# One phase modulator as a frequency-bin beam splitter

**Student:** A beam splitter has two input ports and two output ports. A phase modulator has one waveguide in and one waveguide out. Where are the two ports?

**Lecturer:** In frequency. Take bins centred at angular frequencies $\omega_n=\omega_0+n\Omega$, with $n$ an integer and a larger $n$ meaning a higher frequency. Bins 0 and 1 are the two ports, at the input and at the output. The claim is that a sinusoidal drive at the spacing $\Omega$, with a suitable strength, splits a photon evenly between these two bins, at the price of a definite probability that the photon leaves the pair.

**Student:** Then state the premises first, so that I know what I may attack.

**Lecturer:** There are five.

1. The field is narrow-band around $\omega_0$. Its annihilation operator $a(t)$ obeys $[a(t),a^\dagger(t')]=\delta(t-t')$, and the frequency axis is extended to the whole real line, so $n$ runs over all integers.
2. Apart from loss, the modulator multiplies the field by a phase factor, the same for every optical frequency:
$$b(t)=e^{-i\varphi(t)}a(t),\qquad \varphi(t)=m\sin(\Omega t+\theta),\qquad m>0 .$$
Here $m$ is the modulation index in radians and $\theta$ the drive phase. A constant added to $\varphi$ gives a global phase, which I drop.
3. Every bin has the same normalised spectral amplitude $f(\nu)$, which vanishes for $|\nu|\ge\Omega/2$.
4. Loss is a power transmission $\eta$ that depends neither on the bin nor on the instantaneous drive voltage.
5. At the input, all bins other than 0 and 1 are in the vacuum state.

I first set $\eta=1$ and restore the loss afterwards.

## From a phase in time to a matrix in frequency

**Student:** A phase factor leaves $b^\dagger(t)b(t)=a^\dagger(t)a(t)$. If the photon flux is untouched at each instant, how can anything be split?

**Lecturer:** The flux in time is untouched, but the spectrum isn't fixed by the flux. Write $x=\Omega t+\theta$. The factor $e^{-im\sin x}$ is smooth and periodic in $x$, so it has a convergent Fourier series. Define
$$J_k(m)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(m\sin x-kx)}\,dx ,$$
which is Bessel's integral for the Bessel function of the first kind. The imaginary part of the integrand is odd in $x$, so $J_k$ is real. By this definition $e^{im\sin x}=\sum_kJ_k(m)e^{ikx}$, and complex conjugation gives
$$e^{-im\sin x}=\sum_{k=-\infty}^{\infty}J_k(m)\,e^{-ikx}.$$

With the convention $a(\omega)=(2\pi)^{-1/2}\int a(t)e^{i\omega t}dt$, multiplication by $e^{-ik\Omega t}$ moves a component from $\omega-k\Omega$ to $\omega$. Therefore
$$b(\omega)=\sum_kJ_k(m)\,e^{-ik\theta}\,a(\omega-k\Omega).$$

**Student:** That is for sharp frequencies. A photon in a bin has a finite width.

**Lecturer:** Premise 3 handles it. The bin operator is $a_n=\int f^*(\nu)\,a(\omega_n+\nu)\,d\nu$. Since $f$ is normalised and different bins don't overlap, $[a_n,a_{n'}^\dagger]=\delta_{nn'}$. A shift by $k\Omega$ carries bin $n$ onto bin $n+k$ with the same $\nu$, so the spectral shape survives. Projecting $b(\omega_p+\nu)$ onto $f$ gives
$$b_p=\sum_nV_{pn}a_n,\qquad V_{pn}=J_{p-n}(m)\,e^{-i(p-n)\theta}.$$
Here the drive frequency matters: the sidebands land on bins because the drive frequency equals the bin spacing.

**Student:** Is $V$ unitary? It has infinitely many entries, and I'd like to see that no probability leaks out of the sum.

**Lecturer:** Multiply the two series for $e^{im\sin x}$ and $e^{-im\sin x}$. Their product is 1, so every Fourier coefficient of the product vanishes except the constant one:
$$\sum_nJ_{p-n}(m)J_{q-n}(m)=\delta_{pq}.$$
In $VV^\dagger$ this sum is multiplied by $e^{-i(p-q)\theta}$, which equals 1 when $p=q$. So $VV^\dagger=1$. The same argument with the summation over the first index gives $V^\dagger V=1$.

## The two-bin block

**Student:** Then pick out bins 0 and 1. I need $J_{-1}$ for that.

**Lecturer:** Substitute $x=\pi-y$ in Bessel's integral for $J_{-k}$. The sine stays the same and $e^{ikx}$ becomes $(-1)^ke^{-iky}$. The integration still covers one full period, so
$$J_{-k}(m)=(-1)^kJ_k(m),\qquad J_{-1}=-J_1 .$$
The block of $V$ that connects the input bins 0 and 1 with the output bins 0 and 1 is
$$W=\begin{pmatrix}J_0&-J_1e^{i\theta}\\ J_1e^{-i\theta}&J_0\end{pmatrix}.$$

**Student:** It isn't unitary, since part of the photon goes elsewhere. Suppose I send a superposition of the two bins. Couldn't the leak depend on which superposition I choose?

**Lecturer:** Compute $W^\dagger W$. Each diagonal entry is $J_0^2+J_1^2$. The upper off-diagonal entry is
$$J_0\left(-J_1e^{i\theta}\right)+J_1e^{i\theta}J_0=0,$$
and the lower one is its conjugate. Hence
$$W^\dagger W=P(m)\,\mathbb 1,\qquad P(m)=J_0^2(m)+J_1^2(m).$$
For an input with amplitudes $c=(c_0,c_1)^T$ and $c^\dagger c=1$, the output amplitudes in the two bins are $Wc$. The probability of staying in the pair is $c^\dagger W^\dagger Wc=P$, whatever $c$ is.

**Student:** So the minus sign does the work. With $+J_1e^{i\theta}$ in the upper corner the off-diagonal entry would be $2J_0J_1e^{i\theta}$.

**Lecturer:** Yes. Because of that sign, $W=\sqrt P\,U$ with $U$ a unitary two-by-two matrix. Conditioned on finding the photon in the pair, the modulator acts as the lossless beam splitter $U$. Its two splitting probabilities are $J_0^2/P$ for staying and $J_1^2/P$ for changing bins. They are equal when
$$|J_0(m)|=|J_1(m)| .$$

**Student:** And the drive phase?

**Lecturer:** It drops out of all the moduli, so it can't change the splitting ratio. It sets the phases of the off-diagonal entries. With $\theta=0$ and $J_0=J_1>0$,
$$U=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix}.$$

## Which root, and why that one

**Student:** Bessel functions oscillate. The condition may have many solutions. Why should I take the first?

**Lecturer:** I need two derivatives. Differentiate Bessel's integral with respect to $m$. This brings down $i\sin x=(e^{ix}-e^{-ix})/2$, so
$$J_k'=\tfrac12\left(J_{k-1}-J_{k+1}\right).$$
Next, the integral of $\frac{d}{dx}e^{i(m\sin x-kx)}$ over a full period is zero. Carrying out the derivative brings down $i(m\cos x-k)$, and with $\cos x=(e^{ix}+e^{-ix})/2$ this becomes
$$\tfrac m2\left(J_{k-1}+J_{k+1}\right)=kJ_k .$$
For $k=0$ the first relation and $J_{-1}=-J_1$ give $J_0'=-J_1$. For $k=1$ the second relation gives $J_2=2J_1/m-J_0$, and the first then gives $J_1'=J_0-J_1/m$.

Now differentiate $P$:
$$P'=2J_0(-J_1)+2J_1\left(J_0-\frac{J_1}m\right)=-\frac{2J_1^2}{m}\le0 .$$
The zeros of $J_1$ are isolated, so $P$ falls strictly as $m$ grows. Among all balanced settings, the one with the smallest $m$ therefore keeps the photon in the pair with the highest probability.

**Student:** You still have to show that a smallest one exists, and that a root finder hasn't skipped an earlier one.

**Lecturer:** Look at the interval $0<m<2$. Bessel's integral for $k=0$ averages numbers of modulus 1, so $|J_0|\le1$. The derivative of $J_1$ can be written as $(mJ_1)'=mJ_0$. Integrating from 0,
$$mJ_1(m)=\int_0^msJ_0(s)\,ds\le\frac{m^2}2,\qquad\text{so}\qquad J_1(m)\le\frac m2 .$$
Then $J_0'=-J_1$ and $J_0(0)=1$ give
$$J_0(m)=1-\int_0^mJ_1(s)\,ds\ge1-\frac{m^2}4>0 .$$
With $J_0$ positive on the interval, the integral for $mJ_1$ shows that $J_1$ is positive too. The moduli can be removed, and the condition reads $D=J_0-J_1=0$. Its derivative is
$$D'=-J_0-J_1+\frac{J_1}m .$$

**Student:** The last term is positive. For small $m$ it might win.

**Lecturer:** Split the interval. For $m<1$ we have $J_0>\frac34$ and $J_1/m\le\frac12$, so $D'<0$. For $1\le m<2$ we have $J_1/m\le J_1$, so $D'\le-J_0<0$. Thus $D$ falls strictly throughout. It starts at $D(0)=1$ and reaches $D(2)$ = −0.353, which is negative. There is one root in the interval, and it is the first positive balanced setting. Solving $J_0=J_1$ numerically gives

$m_b$ = 1.435 rad.

At this root both Bessel functions equal 0.5479, and the probability of remaining in the pair is
$$P_b=J_0^2(m_b)+J_1^2(m_b)=2J_0^2(m_b),$$
with the value 0.6005.

Compare the probability $J_0^2$ of staying in the same bin with the probability $J_1^2$ of changing to the other bin of the pair, plotted here against $m$ for $\eta=1$ together with their sum $P$. The first two curves meet first at $m_b$ and again at larger $m$, but at each later crossing $P$ is lower.

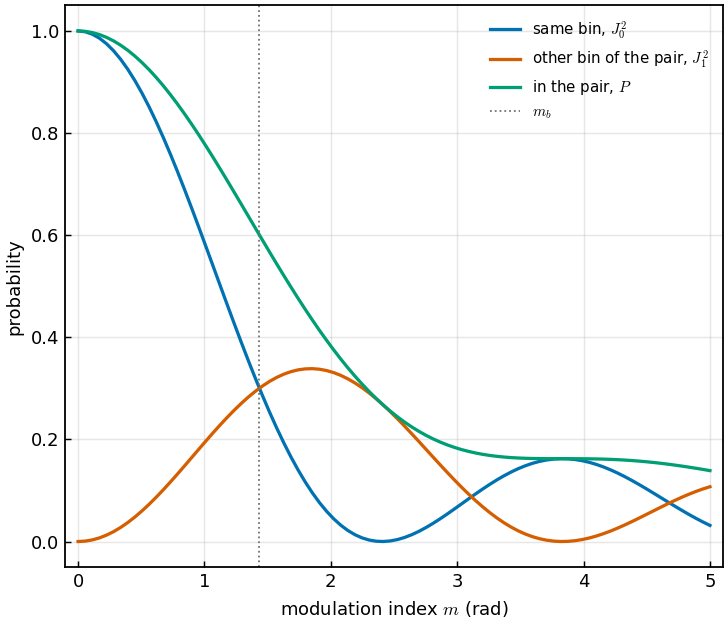

**Student:** What happens to the rest? If I start in bin 0, does it sit just outside the pair?

**Lecturer:** Bin $-1$ receives $J_{-1}^2=J_1^2$, the same probability as bin 1. At balance, bins $-1$, 0 and 1 receive $J_0^2(m_b)$ each. Since the sum over all bins is 1, the bins with $|p|\ge2$ together receive $1-3J_0^2(m_b)$, which is 0.0993. For a photon that starts in bin 1 the pattern moves up by one bin, so the escape into the nearest outside bin goes to bin 2.

**Student:** How carefully must I set the drive? Suppose its amplitude is off by 1%.

**Lecturer:** Let $s=J_1^2/P$ be the conditional probability of changing bins. Its derivative is
$$s'=\frac{2J_1J_1'P-J_1^2P'}{P^2}.$$
At balance put $J_0=J_1=J$. Then $P=2J^2$, $J_1'=J(1-1/m_b)$ and $P'=-2J^2/m_b$. The numerator becomes
$$4J^4\left(1-\frac1{m_b}\right)+\frac{2J^4}{m_b}=4J^4-\frac{2J^4}{m_b},$$
and division by $P^2=4J^4$ gives
$$s'(m_b)=1-\frac1{2m_b}.$$
For a fractional error $\epsilon$ in the drive amplitude, $\delta m=\epsilon m_b$ and, to first order, $\delta s=\epsilon\left(m_b-\tfrac12\right)$. Your error changes $s$ from one half by 0.0093. A drive that is too strong favours changing bins.

## Does it work with two photons?

**Student:** Equal splitting of one photon could be mimicked by a random switch. I want a test that sees the phases in $U$.

**Lecturer:** Put one photon in bin 0 and one in bin 1. Since $b=Va$ and $V$ is unitary, $a_n^\dagger=\sum_pV_{pn}b_p^\dagger$. Keep the terms in which both photons end in the pair:
$$a_0^\dagger a_1^\dagger\to\left(W_{00}b_0^\dagger+W_{10}b_1^\dagger\right)\left(W_{01}b_0^\dagger+W_{11}b_1^\dagger\right).$$
The coefficient of $b_0^\dagger b_1^\dagger$ is the amplitude for one photon in each bin:
$$A_{11}=W_{00}W_{11}+W_{10}W_{01}=J_0^2-J_1^2 .$$
At balance it vanishes. This is the Hong–Ou–Mandel interference of a balanced beam splitter, here between frequency bins.

**Student:** Maybe the coincidences vanish because the photons left the pair.

**Lecturer:** Count the other outcomes. Because $(b^\dagger)^2|0\rangle=\sqrt2\,|2\rangle$, the amplitudes for two photons in bin 0 and for two photons in bin 1 are
$$A_{20}=-\sqrt2\,J_0J_1e^{i\theta},\qquad A_{02}=\sqrt2\,J_0J_1e^{-i\theta}.$$
Their probabilities add up to $4J_0^2J_1^2$, which at balance is $4J_0^4=P_b^2$. So both photons remain in the pair with probability $P_b^2$, and when they do, they share a bin.

**Student:** And if the photons can be told apart?

**Lecturer:** Give them orthogonal labels on which the modulator doesn't act. The two ways to reach a coincidence then lead to orthogonal states, so probabilities add instead of amplitudes: $J_0^4+J_1^4$, which is $P_b^2/2$ at balance. The difference between $P_b^2/2$ and zero is the test you asked for. A random switch that treats the photons independently gives the first value.

## Putting the loss back

**Student:** My modulator absorbs light as well. Doesn't that destroy the balance?

**Lecturer:** Not under premise 4. Uniform loss mixes in vacuum operators $v_p$, independent of the $a_n$:
$$b_p=\sqrt\eta\sum_nV_{pn}a_n+\sqrt{1-\eta}\,v_p,\qquad[v_p,v_q^\dagger]=\delta_{pq}.$$
The commutator of $b_p$ with $b_q^\dagger$ is $\eta\,\delta_{pq}+(1-\eta)\,\delta_{pq}=\delta_{pq}$, as it must be. The two-bin block becomes $\sqrt\eta\,W=\sqrt{\eta P}\,U$. The unitary $U$, and with it the balance condition, is unchanged. One photon arrives in the pair with probability
$$P_{\text{tot}}=\eta P_b=2\eta J_0^2(m_b).$$
Each two-photon amplitude gains a factor $\eta$, so both photons arrive in the pair with probability $P_{\text{tot}}^2$, and the coincidence amplitude stays zero.

**Student:** Why did you insist that $\eta$ must not follow the drive voltage?

**Lecturer:** A transmission that varied during the drive cycle would multiply the field by a periodic amplitude as well as a phase. The Fourier coefficients would then belong to a different function, and the relation $W^\dagger W=P\,\mathbb 1$ would need a new proof.

## A silicon depletion modulator

**Student:** Now give me numbers: silicon carrier-depletion modulator, bins 15 GHz apart, insertion loss 4 dB.

**Lecturer:** I treat it as a model device that obeys the five premises. Drive it at $\Omega/2\pi$ = 15 GHz. For the voltage I need two assumed parameters: a half-wave voltage $V_\pi$ of 6 V, with the phase linear in voltage, and a reverse bias of 4 V. A sinusoidal voltage of amplitude $V_0$ gives $m=\pi V_0/V_\pi$. Balance therefore requires
$$V_0=\frac{m_bV_\pi}\pi ,$$
which is 2.74 V. The reverse voltage on the junction then falls to 1.26 V at its lowest point. It stays positive, so the model junction remains reverse-biased through the whole cycle.

**Student:** And the photon?

**Lecturer:** The insertion loss $L$ in decibels gives $\eta=10^{-L/10}$, which is 0.398. For a single photon entering in bin 0, the outcomes are:

| Outcome | Formula | Probability |
|---|---|---|
| bin 0 | $\eta J_0^2(m_b)$ | 0.120 |
| bin 1 | $\eta J_1^2(m_b)$ | 0.120 |
| bin $-1$ | $\eta J_1^2(m_b)$ | 0.120 |
| all other bins | $\eta\left[1-3J_0^2(m_b)\right]$ | 0.0395 |
| absorbed or scattered | $1-\eta$ | 0.602 |

The first two rows give $P_{\text{tot}}$ = 0.239. Expressed as an attenuation, $-10\log_{10}P_{\text{tot}}$ is 6.21 dB, of which 2.21 dB come from photons scattered into other bins.

**Student:** So where does the bin spacing enter? I don't see it in the table.

**Lecturer:** It doesn't enter the probabilities, because $V$ depends on $m$ and $\theta$ alone. It enters the timing. Advancing the drive by a time $\tau$ adds $\Omega\tau$ to $\theta$. A quarter-turn of the beam-splitter phase takes a quarter of a drive period, 16.7 ps here.

**Student:** And for a pair of indistinguishable photons, one in each bin?

**Lecturer:** Both arrive in the pair with probability $P_{\text{tot}}^2$ = 0.0571, and then both in the same bin. With distinguishable photons, coincidences between bins 0 and 1 would occur with probability $P_{\text{tot}}^2/2$ = 0.0286.

**Student:** Then my summary is this. At $m_b$ = 1.435 rad the surviving photon sees a balanced beam splitter, provided it is found in the pair. The modulation alone allows this with probability 0.600, and the insertion loss lowers it to 0.239.

**Lecturer:** That is the result, with both factors kept separate: $P_b=2J_0^2(m_b)$ from the sidebands and $\eta$ from the loss.